# Recovering lobe statistics from the smaller read margin

The two lobes of a 6T cell's read butterfly have margins $X_1$ and $X_2$, each defined as the side of the largest square that fits in the lobe. The read margin of the cell is $M=\min(X_1,X_2)$. This page infers the mean, spread and correlation of the lobe margins from a summary that no longer contains the individual pairs.

## The data

The values below are made for this exercise and rounded as a simulation log would round them. They summarise 5000 independently drawn cells.

| Logged quantity | Symbol | Value (mV) |
|---|---|---|
| Mean of all lobe margins, both lobes of every cell | $\hat\mu$ | 180.2 |
| Mean of the smaller margin | $\hat m$ | 166.8 |
| Standard deviation of the smaller margin | $\hat s$ | 14.9 |

Each entry may differ from its unrounded value by up to 0.05 mV.

**Model.** The pair $(X_1,X_2)$ is jointly Gaussian with common mean $\mu$, common standard deviation $\sigma$ and correlation $\rho$.

**Task.** Find $\mu$, $\sigma$ and $\rho$, with their errors.

## From lobes to minimum

Split the minimum into two parts:

$$M=A-Y,\qquad A=\frac{X_1+X_2}{2},\qquad Y=\frac{|X_1-X_2|}{2}.$$

The sum and difference of the margins have covariance $\sigma^2-\sigma^2=0$. Since they are jointly Gaussian, they are independent, and so are $A$ and $Y$. Their ingredients are:

- $A$ is Gaussian with mean $\mu$ and variance $\sigma^2(1+\rho)/2$.
- $Y$ is the absolute value of a Gaussian with mean zero and variance $\tau^2=\sigma^2(1-\rho)/2$.

Write $\delta$ for the mean of $Y$. Then

$$\delta=\tau\sqrt{\frac{2}{\pi}}=\sigma\sqrt{\frac{1-\rho}{\pi}},\qquad \operatorname{Var}Y=\tau^2-\delta^2=\left(\frac{\pi}{2}-1\right)\delta^2 .$$

The mean $m$ and variance $v=s^2$ of the minimum follow:

$$m=\mu-\sigma\sqrt{\frac{1-\rho}{\pi}},\qquad v=\frac{\sigma^2(1+\rho)}{2}+\frac{\sigma^2(1-\rho)}{2}-\delta^2=\sigma^2\left[1-\frac{1-\rho}{\pi}\right].$$

## Inversion

The variance formula says $v=\sigma^2-\delta^2$, and the mean formula says $\delta=\mu-m$. Therefore

$$\boxed{\;\sigma^2=s^2+\delta^2,\qquad \rho=1-\frac{\pi\delta^2}{s^2+\delta^2},\qquad \delta=\mu-m\;}$$

The logged mean of all lobes is needed. With $m$ and $s$ alone, each trial $\mu\ge m$ that gives $\rho\ge-1$ yields a model with the same two moments.

The data give $\hat\delta=$ 13.4 mV. Hence $\hat\sigma=$ 20.0 mV and $\hat\rho=$ −0.405. The correlation lies between $-1$ and 0, so the model admits the data and the inferred lobes are negatively correlated.

How strongly does the inferred correlation depend on the logged mean of all lobes? The plot shows $\rho$ against a trial mean $\mu$, with the mean and standard deviation of the smaller margin held at 166.8 mV and 14.9 mV. The correlation falls from 1 at $\mu=\hat m$ to nearly $-1$ at the right edge, and the logged mean selects −0.405 from this range.

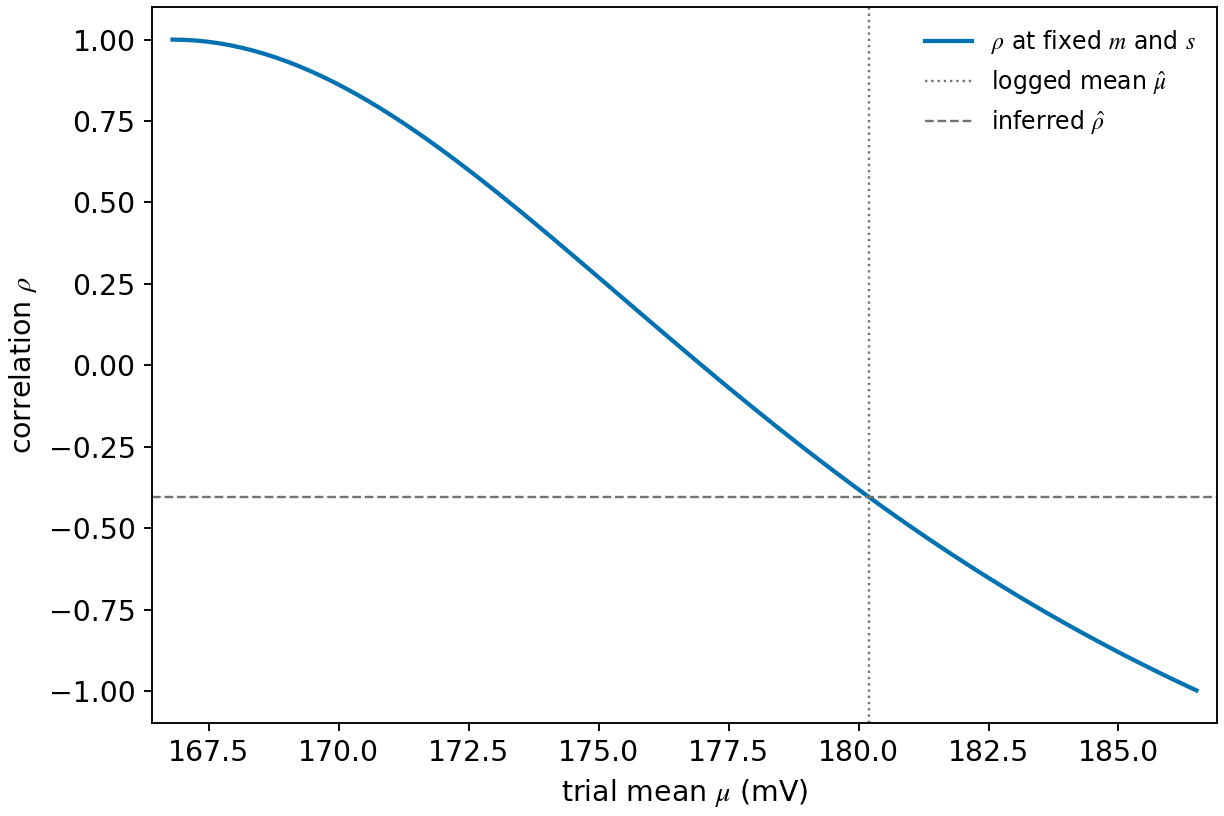

## Sampling errors

The means $\hat\mu$ and $\hat m$ come from the same cells, so their errors are correlated. Their difference is the sample mean of $Y$, which gives, for $N$ cells,

$$\operatorname{Var}\hat\delta=\frac{\operatorname{Var}Y}{N}=\frac{(\pi/2-1)\,\delta^2}{N}.$$

This is a standard error of 0.14 mV. Adding the variances of $\hat\mu$ and $\hat m$ as if they were independent would count $2\operatorname{Var}A/N$ too much and give 0.26 mV.

To first order in the sampling deviations, the error of $\hat v=\hat s^2$ is the cell average of $(M-m)^2-v$. Its variance and its covariance with $\hat\delta$ require two more moments of $Y$. From $E[Y^3]=\pi\delta^3$ and $E[Y^4]=3\pi^2\delta^4/4$,

$$E[(Y-\delta)^3]=\left(2-\frac{\pi}{2}\right)\delta^3,\qquad E[(Y-\delta)^4]-3(\operatorname{Var}Y)^2=2(\pi-3)\delta^4 .$$

Insert $M-m=(A-\mu)-(Y-\delta)$. Because $A$ is Gaussian and independent of $Y$,

$$\operatorname{Cov}(\hat\delta,\hat v)=\frac{(2-\pi/2)\,\delta^3}{N},\qquad \operatorname{Var}\hat v=\frac{2v^2+2(\pi-3)\delta^4}{N}.$$

Now differentiate the inversion:

$$d\sigma=\frac{dv+2\delta\,d\delta}{2\sigma},\qquad d\rho=\frac{\pi\delta}{\sigma^4}\left(\delta\,dv-2v\,d\delta\right).$$

Square these, insert the variances and the covariance, and set $u=\delta^2/\sigma^2=(1-\rho)/\pi$, so that $v=(1-u)\sigma^2$. The result is

$$\operatorname{Var}\hat\sigma=\frac{\sigma^2}{2N}\left[(1-u)^2+(\pi-1)u^2\right],$$

$$\operatorname{Var}\hat\rho=\frac{2\pi^2u^2}{N}\left[(\pi-1)-(\pi+2)u+\pi u^2\right].$$

For the mean, $\operatorname{Var}\hat\mu=\operatorname{Var}A/N=\sigma^2(1+\rho)/(2N)$. The standard errors below use the inferred parameters in these formulas.

## Rounding errors

Let $h$ be the largest rounding error of one entry. Then $\hat\delta$ can be off by $2h$, since it is a difference of two entries, and $\hat s$ by $h$.

The spread $\sigma=\sqrt{s^2+\delta^2}$ increases with both $s$ and $\delta$. Its limits are reached when both are low or both are high. The correlation can be written as

$$\rho=1-\frac{\pi}{1+(s/\delta)^2},$$

which increases with $s$ and decreases with $\delta$. Its lower limit therefore combines low $s$ with high $\delta$, and its upper limit combines high $s$ with low $\delta$.

## Answer

| Parameter | Estimate | Standard error | Range from rounding |
|---|---|---|---|
| $\mu$ (mV) | 180.2 | 0.15 | 180.15 to 180.25 |
| $\sigma$ (mV) | 20.04 | 0.17 | 19.94 to 20.14 |
| $\rho$ | -0.405 | 0.019 | -0.422 to -0.388 |

For each parameter, half the rounding range is smaller than the standard error. The negative sign of $\rho$ survives both sources of error: even the upper rounding limit lies more than five standard errors below zero.

The smaller margin has a standard deviation of 14.9 mV, while a single lobe has 20.0 mV. Using the former as the lobe spread would leave out the term $\delta^2$ in $\sigma^2=s^2+\delta^2$.